# The shear-stress maximum of the Jaumann–Maxwell model: limits and scaling

## Premises

An incompressible, isothermal film of density $\rho$ fills $0<y<H$. Its lower face is at rest and its upper face moves along $x$ at speed $V>0$. Homogeneous simple shear has the velocity $\mathbf v=(gy,0,0)$ with rate $g=V/H$. The Cauchy stress, positive in tension, is $-p\mathbf 1+\mathbf s$, where $p$ is the pressure. With $L_{ij}=\partial v_i/\partial x_j$, $\mathbf D=(\mathbf L+\mathbf L^{\mathsf T})/2$ and $\mathbf W=(\mathbf L-\mathbf L^{\mathsf T})/2$, the extra stress $\mathbf s$ obeys

$$\dot{\mathbf s}-\mathbf W\mathbf s+\mathbf s\mathbf W+\frac{\mathbf s}{T}=2G\mathbf D. \tag{1}$$

The dot is the material time derivative, and the first three terms form the Jaumann rate. The shear modulus $G$ and the relaxation time $T$ are positive constants, and $\eta=GT$ is the viscosity. The film is free of stress at $t=0$.

The film serves as a large-rotation benchmark for a solver that carries stress history on a moving mesh. The velocity is prescribed at every point, except where Part 5 lets it respond to the stress.

## Part 1. Dimensional analysis

*Reduce (1) to one scalar equation and list the dimensionless groups.*

**Solution.** In this flow $D_{xy}=D_{yx}=W_{xy}=-W_{yx}=g/2$, and the other components vanish. The trace of $\mathbf s$ and its out-of-plane components obey equations without a source, so they stay zero. Write $s_{xx}=-s_{yy}=n$ and $s_{xy}=\tau$. Then

$$\dot n=g\tau-\frac nT,\qquad \dot\tau=Gg-gn-\frac\tau T. \tag{2}$$

With the complex stress $Z=(n+i\tau)/G$ these combine into

$$\dot Z=-\left(\frac1T+ig\right)Z+ig. \tag{3}$$

The term $-igZ$ is the rotation. The Jaumann frame turns clockwise at the rate $g/2$, and the phase of $Z$ turns at twice that rate.

Add the wave number $k$ of a disturbance and the time step $\Delta t$ of a solver. The eight quantities $\tau,G,T,g,t,\rho,k,\Delta t$ involve three independent dimensions. By Buckingham's theorem they form five groups, namely $\tau/G$ and

$$w=gT,\qquad \gamma=gt,\qquad \varepsilon=\frac{\rho}{GT^2k^2},\qquad \delta=\frac{\Delta t}{T}.$$

These are the Weissenberg number, the shear strain, the inertia parameter and the reduced step. The strain per step, $h=g\,\Delta t=w\delta$, is a product of two of them.

A steady homogeneous solution contains none of $t$, $k$ and $\Delta t$, so its shear stress has the form $Gf(w)$. Any maximum therefore has a height proportional to $G$ and lies at a rate proportional to $1/T$.

## Part 2. Steady shear: small and large $w$

*Find the steady stress, its maximum and its two asymptotic regimes.*

**Solution.** Setting $\dot Z=0$ in (3) gives $Z_\infty=iw/(1+iw)$, that is

$$\boxed{\tau_\infty=G\,\frac{w}{1+w^2}},\qquad n_\infty=G\,\frac{w^2}{1+w^2}=w\tau_\infty. \tag{4}$$

It follows that

$$\frac12-\frac{\tau_\infty}{G}=\frac{(w-1)^2}{2(1+w^2)},\qquad \frac{d\tau_\infty}{dg}=\eta\,\frac{1-w^2}{(1+w^2)^2}. \tag{5}$$

The steady shear stress is thus at most $G/2$. It reaches this value at $gT=1$ and falls with increasing rate for $gT>1$.

**Small $w$.** The geometric series in $w^2$ gives

$$\tau_\infty=\eta g\,[1-w^2+O(w^4)],\qquad n_\infty=Gw^2\,[1-w^2+O(w^4)].$$

The film is Newtonian at leading order. The fraction by which $\tau_\infty$ falls short of $\eta g$ is $w^2/(1+w^2)$. It stays below a tolerance $\kappa$, with $0<\kappa<1$, for $w<\sqrt{\kappa/(1-\kappa)}$.

**Large $w$.** The series in $w^{-2}$ gives

$$\tau_\infty=\frac Gw\,[1-w^{-2}+O(w^{-4})],\qquad n_\infty=G\,[1-w^{-2}+O(w^{-4})].$$

The leading shear stress is $G^2/(\eta g)$, so at fixed $G$ and $g$ a higher viscosity gives a lower stress. The fractional shortfall from $G/w$ is $1/(1+w^2)$, which is below $\kappa$ for $w>\sqrt{(1-\kappa)/\kappa}$.

**Crossover.** The asymptotes $Gw$ and $G/w$ meet at $w=1$, where each is twice the true value. The curve is unchanged by $w\to1/w$. An imposed shear stress $0<\tau<G/2$ therefore corresponds to two reciprocal values,

$$w_\pm=\frac{G\pm\sqrt{G^2-4\tau^2}}{2\tau},$$

and an imposed stress above $G/2$ has no steady homogeneous solution.

The in-plane principal values of $\mathbf s$ are $\pm G|Z_\infty|=\pm Gw/\sqrt{1+w^2}$, and their magnitude rises with $w$ throughout. The tensile axis makes an angle $\chi$ with the flow, where $\tan2\chi=\tau_\infty/n_\infty=1/w$. The shear component falls because this axis turns from $\chi=\pi/4$ towards the flow direction.

## Part 3. Start-up: small and large $\gamma$

*Find the transient and decide whether $G/2$ bounds it.*

**Solution.** With $Z(0)=0$, equation (3) gives $Z=Z_\infty(1-e^{-\gamma/w}e^{-i\gamma})$. Hence $dZ/d\gamma=ie^{-\gamma/w}e^{-i\gamma}$, and

$$\frac\tau G=\int_0^\gamma e^{-u/w}\cos u\,du=\frac{w}{1+w^2}\left[1-e^{-\gamma/w}(\cos\gamma-w\sin\gamma)\right]. \tag{6}$$

**Small strain.** For $\gamma\ll1$ and $\gamma\ll w$, expanding the integrand gives

$$\frac\tau G=\gamma-\frac{\gamma^2}{2w}+\left(\frac1{w^2}-1\right)\frac{\gamma^3}{6}+O(\gamma^4).$$

Relaxation first enters through $-\gamma^2/(2w)$ and rotation through $-\gamma^3/6$. The two terms are equal at $\gamma=3/w$, which lies within the range of the expansion when $w\gg3$.

**Large strain.** The difference from the steady state decays as $e^{-\gamma/w}=e^{-t/T}$ and oscillates with period $2\pi$ in strain. The steady regime sets in for $\gamma\gg w$, and there are $w/(2\pi)$ oscillations per relaxation time.

**Extrema.** The integrand of (6) changes sign at $\gamma_m=\pi/2+m\pi$, with $m=0,1,2,\dots$, whatever the value of $w$. There

$$\tau_m=\tau_\infty\left[1+(-1)^m\,w\,e^{-\gamma_m/w}\right]. \tag{7}$$

The highest value is the first peak $\tau_0$. For small $w$ its relative overshoot, $we^{-\pi/(2w)}$, vanishes faster than any power of $w$. For large $w$,

$$\frac{\tau_0}{G}=\frac{e^{-\pi/(2w)}+1/w}{1+1/w^2}=1-\frac{\pi/2-1}{w}+O(w^{-2}).$$

On $0<u<\pi/2$ the integrand of (6) is positive and increases with $w$, so $\tau_0$ rises monotonically from $0$ to $G$. Solving $\tau_0=G/2$ shows that the transient exceeds $G/2$ once $w$ is above 0.689. The bound $G/2$ belongs to the steady state, and the bound for start-up is $G$.

The deepest minimum is $\tau_1$. By (7) it is negative when $w\ln w>3\pi/2$, that is, for $w$ above 3.64. The shear stress then reverses its sign for a time, although the shear rate keeps its own.

## Part 4. Why the maximum is spurious

*Vary the stress rate at fixed $G$ and $T$, and examine the elastic limit.*

**Solution.** Consider the family

$$\dot{\mathbf s}-\mathbf W\mathbf s+\mathbf s\mathbf W-a(\mathbf D\mathbf s+\mathbf s\mathbf D)+\frac{\mathbf s}{T}=2G\mathbf D,\qquad 0\le a\le1. \tag{8}$$

The added term is built from objective tensors, so every member is frame-indifferent. It is of second order in the amplitude of the deformation, so all members have the same linear response. The value $a=0$ gives (1), and $a=1$ gives the upper-convected rate $\dot{\mathbf s}-\mathbf L\mathbf s-\mathbf s\mathbf L^{\mathsf T}$.

In steady shear the components of (8) are

$$s_{xx}=(1+a)w\tau,\qquad s_{yy}=-(1-a)w\tau,$$

$$\tau=Gw+\frac w2\left[(1+a)s_{yy}-(1-a)s_{xx}\right].$$

Eliminating the normal stresses gives

$$\tau=\frac{Gw}{1+(1-a^2)w^2},\qquad w_{\max}=\frac1{\sqrt{1-a^2}},\qquad \tau_{\max}=\frac G2\,w_{\max}. \tag{9}$$

For small $a$ the maximum lies at $w_{\max}=1+a^2/2+O(a^4)$. For small $b=1-a$, the identity $1-a^2=b(2-b)$ gives $w_{\max}=(2b)^{-1/2}[1+b/4+O(b^2)]$. The maximum recedes to infinity as $a\to1$, and at $a=1$ the steady stress is $\eta g$ at every rate.

Now let $T\to\infty$ at fixed strain. Let $\mathbf F$ be the deformation gradient, with $\dot{\mathbf F}=\mathbf L\mathbf F$. For $a=1$, equation (8) is solved by the neo-Hookean stress $\mathbf s=G(\mathbf F\mathbf F^{\mathsf T}-\mathbf 1)$, so $\tau=G\gamma$. The Jaumann model gives instead

$$Z=1-e^{-i\gamma},\qquad \tau=G\sin\gamma=G\gamma\left[1-\frac{\gamma^2}{6}+O(\gamma^4)\right].$$

At $\gamma=2\pi$ the whole extra stress and the net work per volume, $G(1-\cos\gamma)$, are zero. Yet nothing has relaxed, and a material line initially along $y$ has been stretched by the factor $\sqrt{1+4\pi^2}$.

That line has turned through $\arctan\gamma<\pi/2$, whereas the Jaumann frame turns through $\gamma/2$ without limit. In (6), stress added a strain $u$ earlier has been turned through $u/2$ and contributes with the weight $\cos u$. The memory extends over a strain of order $w$, so for large $w$ contributions of opposite sign cancel.

The maximum is spurious in this sense: it comes from an elastic limit that oscillates with strain, and a change of stress rate removes it without altering $G$, $T$ or the linear response.

## Part 5. Stability: small and large $\varepsilon$

*Let the velocity obey the momentum balance. Test the steady state (4) against disturbances that depend on $y$ and $t$.*

**Solution.** For a flow $v_x(y,t)$ the advective terms vanish, and the pressure balances $s_{yy}$. Equations (2) hold with the local rate $g=\partial v_x/\partial y$. Differentiating $\rho\,\partial v_x/\partial t=\partial\tau/\partial y$ gives $\rho\,\partial g/\partial t=\partial^2\tau/\partial y^2$.

With the face velocities fixed, the velocity disturbance is proportional to $\sin ky$, where $k$ is a positive multiple of $\pi/H$. The disturbances of $n$, $\tau$ and $w$ are amplitudes $\hat n$, $\hat\tau$, $\hat w$ times $e^{\Lambda t/T}\cos ky$. To first order,

$$(1+\Lambda)\hat n=w\hat\tau+\tau_\infty\hat w,\qquad (1+\Lambda)\hat\tau=(G-n_\infty)\hat w-w\hat n,\qquad \varepsilon\Lambda G\hat w=-\hat\tau.$$

Inserting (4) and setting the determinant to zero gives

$$\varepsilon(1+w^2)\,\Lambda\left[(1+\Lambda)^2+w^2\right]+\Lambda+1-w^2=0. \tag{10}$$

With $C=\varepsilon(1+w^2)$, the coefficients of this cubic are $C$, $2C$, $C(1+w^2)+1$ and $1-w^2$. For $w<1$ all four are positive, and the product of the middle two exceeds that of the outer two. By the Routh–Hurwitz criterion these disturbances decay.

For $w>1$ the left side of (10) is negative at $\Lambda=0$ and increases without bound for $\Lambda>0$. There is one positive root, so the falling branch is unstable at every $\varepsilon>0$.

**Small $\varepsilon$.** Start from $\Lambda=w^2-1$ and insert it in the first term of (10):

$$\Lambda=(w^2-1)\left[1-\varepsilon w^2(1+w^2)^2+O(\varepsilon^2)\right]. \tag{11}$$

**Large $\varepsilon$.** The root is small. Divide (10) by $(1+w^2)[(1+\Lambda)^2+w^2]$ and expand to first order in $\Lambda$:

$$\Lambda=\frac{w^2-1}{\varepsilon(1+w^2)^2}\left[1-\frac{3w^2-1}{\varepsilon(1+w^2)^3}+O(\varepsilon^{-2})\right].$$

By (5), the leading term is $\Lambda/T=-(k^2/\rho)\,d\tau_\infty/dg$, which describes momentum diffusion with a negative coefficient.

**Crossover.** The two leading forms meet at $\varepsilon=(1+w^2)^{-2}$. The left side of (10) increases with $\varepsilon$ for $\Lambda>0$, so the root grows as $\varepsilon\propto k^{-2}$ decreases. Shorter waves grow faster, up to the limiting rate $(w^2-1)/T$. Resolving shorter waves therefore does not remove the instability.

## Part 6. Time stepping: small and large $\delta$

*Compare three stress updates with a constant step on a mesh that moves with the material.*

**Solution.** The stress is homogeneous, so a transfer between meshes that reproduces constant fields leaves it unchanged. Under that premise the error is that of the time integration.

Update E is the forward Euler step of (3). Update A rotates the old stress through the full step, $Z\to e^{-ih}Z$, and then advances it by the solution of (3) without its rotation term. Update B places half of the rotation before that advance and half after it. With $j$ counting steps:

$$\text{E:}\quad Z_{j+1}=(1-\delta-ih)Z_j+ih,$$

$$\text{A:}\quad Z_{j+1}=e^{-\delta-ih}Z_j+iw(1-e^{-\delta}),$$

$$\text{B:}\quad Z_{j+1}=e^{-\delta-ih}Z_j+iw(1-e^{-\delta})e^{-ih/2}.$$

The fixed point of E is $Z_\infty$ for any step. The iteration converges to it when $(1-\delta)^2+h^2<1$, that is, when

$$\delta<\frac{2}{1+w^2}. \tag{12}$$

The limiting step is $2T(1-w^2+\dots)$ for small $w$ and $2(1-w^{-2}+\dots)/(g^2T)$ for large $w$.

The multiplier of A and B has modulus $e^{-\delta}<1$, so both converge for any step. Their fixed points are

$$Z_B=iw\,\frac{\sinh(\delta/2)}{\sinh[(\delta+ih)/2]},\qquad Z_A=e^{ih/2}Z_B,$$

with the shear stresses

$$\tau_A=\frac{Gw}{2}(1-e^{-\delta})\left[1+\frac{\sinh\delta}{\cosh\delta-\cos h}\right],\qquad \tau_B=\frac{Gw\cos(h/2)\sinh^2(\delta/2)}{\sinh^2(\delta/2)+\sin^2(h/2)}. \tag{13}$$

**Small $\delta$ at fixed $w$.** Expanding the hyperbolic sines gives $Z_B=Z_\infty[1+(h^2-2ih\delta)/24+O(\delta^4)]$ and $Z_A=Z_\infty[1+ih/2+O(\delta^2)]$. Take imaginary parts and use $n_\infty=w\tau_\infty$ and $w\delta=h$:

$$\frac{\tau_A}{\tau_\infty}=1+\frac{wh}{2}+O(\delta^2),\qquad \frac{\tau_B}{\tau_\infty}=1-\frac{h^2}{24}+O(\delta^4). \tag{14}$$

The phase error $h/2$ of A mixes the normal stress into the shear stress, and the normal stress is $w$ times as large. At leading order, a tolerance $\kappa$ requires $\Delta t<2\kappa/(g^2T)$ for A and $\Delta t<\sqrt{24\kappa}/g$ for B.

**Large $\delta$.** Expanding in $e^{-\delta}$ gives $\tau_A=\eta g\,[1-e^{-\delta}(1-\cos h)+O(e^{-2\delta})]$ and $\tau_B=\eta g\,[\cos(h/2)+O(e^{-\delta})]$. The history is lost within one step, and A returns the Newtonian stress at leading order.

**Crossover at a fixed small step.** Put $w=\xi/\sqrt\delta$ and let $\delta\to0$ at fixed $\xi$. The bracket of $\tau_A$ in (13) tends to $1+2/\xi^2$, so

$$\frac{\tau_A}{G\sqrt\delta}\to\frac1\xi+\frac\xi2. \tag{15}$$

This has a minimum at $\xi=\sqrt2$, where $w=\sqrt{2/\delta}$, $wh=2$ and $\tau_A=G\sqrt{2\delta}$. For $\xi>\sqrt2$ the limiting form (15) rises with rate while (4) falls. A rising curve from update A is therefore no evidence that the model lacks the falling branch.

## Part 7. Numbers for the benchmark

*Evaluate the results for a model oxide film of thickness 100 nm with the assumed parameters $G$ = 10 GPa, $T$ = 100 s and $\rho$ = 2000 kg/m³. Use the tolerance $\kappa$ = 0.01.*

**Solution.** All values below belong to this model. The viscosity is 1.00 × 10¹² Pa s. The steady maximum is 5 GPa, reached at the rate 0.0100 s⁻¹, or a face speed of 1 nm/s. The Newtonian form holds within the tolerance below 0.101 nm/s, and the form $G/w$ holds within it above 9.95 nm/s.

Equations (4) and (7) give the following table. Its last column is the steady stress of the upper-convected model.

| $V$ (nm/s) | $w$ | $\tau_\infty$ (GPa) | $n_\infty$ (GPa) | $\tau_0$ (GPa) | $\eta g$ (GPa) |
|---|---|---|---|---|---|
| 0.1 | 0.100 | 0.990 | 0.0990 | 0.990 | 1 |
| 1 | 1 | 5 | 5 | 6.04 | 10 |
| 5 | 5 | 1.92 | 9.62 | 8.95 | 50 |
| 20 | 20 | 0.499 | 9.98 | 9.72 | 200 |

Take $V$ = 5 nm/s as the large-rotation case. The Jaumann frame turns through 2.50 rad per relaxation time.

**Transient.** The shear stress peaks at 8.95 GPa after 31.4 s, above the steady bound. Since $w$ exceeds the reversal threshold of Part 3, the first minimum is negative: it is −1.82 GPa, after 94.2 s.

**Stability.** The longest wave, $k=\pi/H$, has $\varepsilon$ = 2.03 × 10⁻²⁶, and the relative inertial correction in (11) is 3.42 × 10⁻²². With free interior velocities, a disturbance of the steady state grows by a factor $e$ in $T/(w^2-1)$ = 4.17 s, during a strain of 0.208. Prescribing the velocity of every node removes this mode, and the stress then settles on (4).

**Time step.** Take $\Delta t$ = 2 s, so that $\delta$ = 0.0200 and $h$ = 0.100. Update E converges, because its limit (12) is 7.69 s. The steady results of the other two updates are:

| Update | Stress from (13) (GPa) | Error (%) | Error from (14) (%) | Leading-order step for tolerance $\kappa$ (s) |
|---|---|---|---|---|
| A | 2.40 | 24.8 | 25 | 0.0800 |
| B | 1.92 | −0.0417 | −0.0417 | 9.80 |

In a sweep of the rate at this step, the stress $\tau_A$ of (13) has a minimum of 1.97 GPa at $w$ = 9.83. The scaling form (15) gives 2 GPa at $w$ = 10.

The sweep thus shows two artefacts of different origin. The minimum belongs to update A and moves to infinite $w$ as $\Delta t^{-1/2}$ when the step is refined. The maximum belongs to the Jaumann–Maxwell equation and converges to $G/2$ at $gT=1$.

How much of the falling branch does a solver with a fixed step reproduce? The plot compares the exact steady stress (4) with the stresses (13) of updates A and B as functions of $w$, at $G$ = 10 GPa and $\delta$ = 0.0200. All three pass through a maximum of about $G/2$ near $w=1$, but only B follows the falling branch across the plotted range, while A departs from it and rises again beyond its minimum near $w=\sqrt{2/\delta}$.

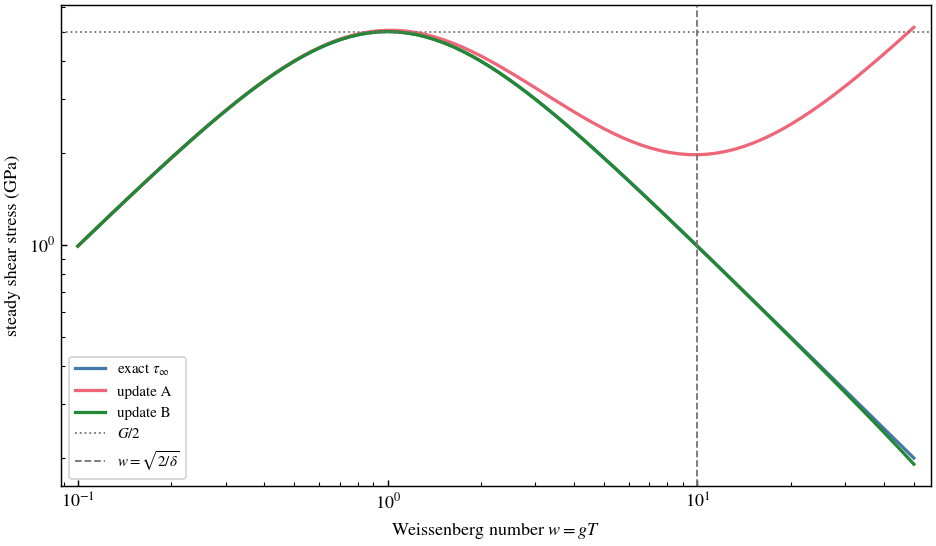

